# Solution key: phase and modulation of 2-naphtholate emission formed from excited 2-naphthol

**Model.** Excited 2-naphthol (A) is pumped directly and turns irreversibly into excited 2-naphtholate (B), which is not pumped. The kinetics are linear:

$$\dot A=E(t)-\frac{A}{\tau_A},\qquad \dot B=k_pA-\frac{B}{\tau_B},\qquad \frac1{\tau_A}=k_0+k_p .$$

Here $k_p$ is the proton-transfer rate and $k_0$ the sum of all other decay rates of A. The numbers belong to a model with assumed $k_0=$ 0.1 ns⁻¹, $k_p=$ 0.15 ns⁻¹ and $\tau_B=$ 9 ns, so $\tau_A=$ 4 ns.

**Convention.** For a response $I(t)$ to a short pulse, the phasor is

$$P=g+is=me^{i\varphi}=\frac{\int_0^\infty I(t)\,e^{i\omega t}dt}{\int_0^\infty I(t)\,dt}.$$

Excitation $\propto 1+M\cos\omega t$ then gives emission $\propto 1+Mm\cos(\omega t-\varphi)$. The phase is followed continuously from $\varphi=0$ at $\omega=0$. The apparent lifetimes are $\tau_\varphi=\tan\varphi/\omega$ and $\tau_m=\sqrt{m^{-2}-1}/\omega$.

## (a) Dimensional analysis and phasors

The pure product phasor depends on $\omega,\tau_A,\tau_B$. These contain one dimension, time, so two groups remain: $x=\omega\tau_A$ and $y=\omega\tau_B$.

**Single exponential.** Integration gives $P_A=1/(1-ix)$, hence

$$\tan\varphi=x,\qquad m=(1+x^2)^{-1/2}=\cos\varphi,\qquad g^2+s^2=g .$$

Both apparent lifetimes equal $\tau_A$.

**Mixture.** Independent, directly pumped emitters with amplitudes $a_i>0$ add as $P=\sum_i f_iP_i$, with intensity fractions $f_i=a_i\tau_i/\sum_j a_j\tau_j$. By convexity,

$$|P|^2\le\sum_i f_i|P_i|^2=\sum_i f_ig_i=g,$$

strictly so if two lifetimes differ. Since $g=m\cos\varphi>0$, this means $m<\cos\varphi$, and therefore $\tau_\varphi<\tau_m$.

**Product.** At frequency $\omega$ the rate equations multiply the two responses:

$$P_B=\frac{1}{(1-ix)(1-iy)},\qquad \varphi=\arctan x+\arctan y,\qquad m=\frac1{\sqrt{(1+x^2)(1+y^2)}} .$$

**One form for all two-lifetime cases.** Write

$$P=\frac{1-iz}{(1-ix)(1-iy)},\qquad z=\omega\sigma .$$

- Pure product: $z=0$.
- Mixture with fraction $f$ of lifetime $\tau_A$: $z=fy+(1-f)x$.
- Product band containing an intensity fraction $f$ of A emission: $P=fP_A+(1-f)P_B$, so $z=fy$.

Taking real part and modulus,

$$\Delta\equiv g^2+s^2-g=\frac{(x-z)(y-z)}{(1+x^2)(1+y^2)} .$$

For a mixture of different lifetimes $z$ lies between $x$ and $y$, so $\Delta<0$: inside the semicircle. For the pure product $\Delta=xy\,m^2>0$: outside. Because $\Delta=m(m-\cos\varphi)$, the product has $m>\cos\varphi$.

## (b) Small and large frequency

Expanding $\arctan$ and $\ln(1+x^2)$ for small arguments gives

$$\varphi=\omega(\tau_A+\tau_B-\sigma)-\frac{\omega^3}{3}(\tau_A^3+\tau_B^3-\sigma^3)+O(\omega^5),$$

$$\ln m=-\frac{\omega^2}{2}(\tau_A^2+\tau_B^2-\sigma^2)+\frac{\omega^4}{4}(\tau_A^4+\tau_B^4-\sigma^4)+O(\omega^6).$$

For the product ($\sigma=0$) at 2 MHz, the two phase terms give 9.3299° and the closed form gives 9.3302°.

For large arguments, $\arctan x=\pi/2-1/x+O(x^{-3})$. Two cases result, written to the first correction:

| | $\varphi$ | $m$ |
|---|---|---|
| $\sigma=0$ | $\pi-\dfrac1x-\dfrac1y$ | $\dfrac1{xy}\left[1-\dfrac12\left(\dfrac1{x^2}+\dfrac1{y^2}\right)\right]$ |
| $\sigma>0$ | $\dfrac\pi2-\dfrac1x-\dfrac1y+\dfrac1z$ | $\dfrac z{xy}\left[1-\dfrac12\left(\dfrac1{x^2}+\dfrac1{y^2}-\dfrac1{z^2}\right)\right]$ |

The limits $\sigma\to0$ and $\omega\to\infty$ do not commute. For $0<\sigma\ll\tau_A,\tau_B$, the leading terms of the first row hold where $x,y\gg1\gg z$ and those of the second where $z\gg1$; the crossover between the two rows is $\omega\sigma=1$.

## (c) The product's central crossover

Set $u=\omega\sqrt{\tau_A\tau_B}$ and $r=\tau_A/\tau_B$. Then

$$\Delta=\frac1{u^2+u^{-2}+r+r^{-1}} .$$

Its limits are $u^2[1-(r+r^{-1})u^2]$ for small $u$ and $u^{-2}[1-(r+r^{-1})u^{-2}]$ for large $u$. The maximum lies at $u=1$, with height $r/(1+r)^2$. There $xy=1$, so $g=0$ and $\varphi=\pi/2$.

In the model this is 26.5 MHz, with $\Delta=$ 0.213 and $m=$ 0.462.

The apparent lifetimes of the product are

$$\tau_\varphi=\frac{\tau_A+\tau_B}{1-\omega^2\tau_A\tau_B},\qquad \tau_m=\sqrt{\tau_A^2+\tau_B^2+\omega^2\tau_A^2\tau_B^2}.$$

Below the crossover $\tau_\varphi>\tau_m$. At the crossover $\tau_\varphi$ diverges, and above it $\tau_\varphi$ is negative, while $m>\cos\varphi$ still holds.

| Frequency / MHz | $\varphi$ / ° | $m$ | $\cos\varphi$ | $\tau_\varphi$ / ns | $\tau_m$ / ns |
|---|---|---|---|---|---|
| 2 | 9.33 | 0.992 | 0.987 | 13.1 | 9.86 |
| 20 | 75.2 | 0.592 | 0.255 | 30.1 | 10.8 |
| 300 | 169 | 0.00774 | −0.982 | −0.102 | 68.6 |

For comparison, an equal-intensity mixture of independent emitters with the same two lifetimes has, at 20 MHz, $\tau_\varphi=$ 5.77 ns and $\tau_m=$ 6.72 ns. The order is reversed.

## (d) Small and large lifetimes and transfer rate

**Lifetime $\tau_A$ at fixed $y$.** For $x\ll1$,

$$\varphi=\arctan y+x+O(x^3),\qquad m=\frac{1-x^2/2+O(x^4)}{\sqrt{1+y^2}} .$$

The precursor enters the phase in first order and the modulation in second. For $x\gg1$,

$$\varphi=\frac\pi2+\arctan y-\frac1x+O(x^{-3}),\qquad m=\frac{1-1/(2x^2)+O(x^{-4})}{x\sqrt{1+y^2}} .$$

The crossover is $x=1$, where A contributes $\pi/4$ to the phase. Since $P_B$ is symmetric in $x$ and $y$, exchanging them gives the limits in $\tau_B$.

**Transfer rate.** Here $x=\omega/(k_0+k_p)$. To first order in small $k_p/k_0$, the factor $P_A=m_Ae^{i\varphi_A}$ has

$$\varphi_A=\arctan\frac\omega{k_0}-\frac{\omega k_p}{k_0^2+\omega^2},\qquad m_A=\frac{k_0}{\sqrt{k_0^2+\omega^2}}\left[1+\frac{\omega^2k_p}{k_0(k_0^2+\omega^2)}\right].$$

For $k_p\gg k_0,\omega$,

$$\varphi_A=\frac\omega{k_p}-\frac{\omega k_0}{k_p^2}+O(k_p^{-3}),\qquad m_A=1-\frac{\omega^2}{2k_p^2}+O(k_p^{-3}).$$

At $k_p=k_0$, $\tau_A$ is half its value without transfer. If $\omega>k_0$, the point $x=1$ lies at $k_p=\omega-k_0$. At 20 MHz this is 0.0257 ns⁻¹, below the assumed $k_p$.

## (e) 2-Naphthol emission in the product band

With $z=fy$,

$$\Delta=\frac{y^2(1-f)(r-f)}{(1+x^2)(1+y^2)} .$$

For $r<1$ the sign changes at $f=r$, whatever the frequency. At that fraction $P=1/(1-iy)$: the band imitates a single exponential of lifetime $\tau_B$. In the model $r=$ 0.444. A smaller $f$ puts the phasor outside, a larger $f<1$ inside.

- **Small $fy$:** the phase falls by $fy$ and $m$ is multiplied by $1+f^2y^2/2$, to leading order.
- **$f=1-\varepsilon$ with $\varepsilon\ll1$:** $\varphi=\arctan x+\varepsilon y/(1+y^2)$ and $m=(1+x^2)^{-1/2}[1-\varepsilon y^2/(1+y^2)]$, to first order.

For an assumed $f=$ 0.1, the crossover $fy=1$, where the phase is $\pi/4$ below that of the pure product, lies at 177 MHz. At 300 MHz the phase is 110°, against 169° for the pure product.

**Result.** A single exponential lies on the semicircle, a mixture of different lifetimes inside it, and the purely product-fed emission outside it. An A-emission fraction $f=\tau_A/\tau_B<1$ brings the product band back onto the semicircle at every nonzero finite frequency.

Frequency $\omega/2\pi$ is varied in the plot of $\Delta$, with $\tau_A=$ 4 ns and $\tau_B=$ 9 ns held fixed, for the pure product, the product band with an A-emission fraction $f=$ 0.1, and an equal-intensity mixture of independent emitters. The pure product stays above the semicircle value $\Delta=0$ and the mixture below it, while the A emission lowers the product curve towards zero. All three depart most from the semicircle at $\omega\sqrt{\tau_A\tau_B}=1$ and approach it at both ends of the frequency range.

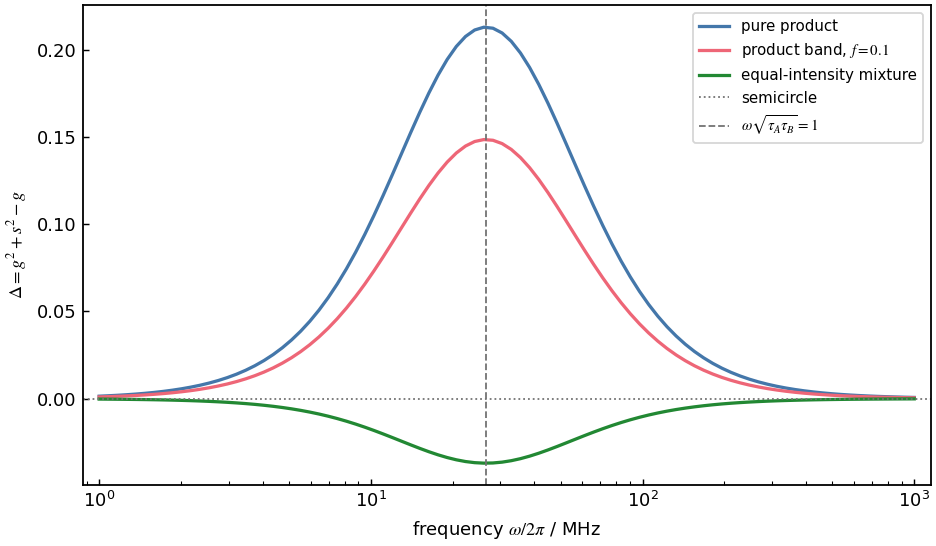

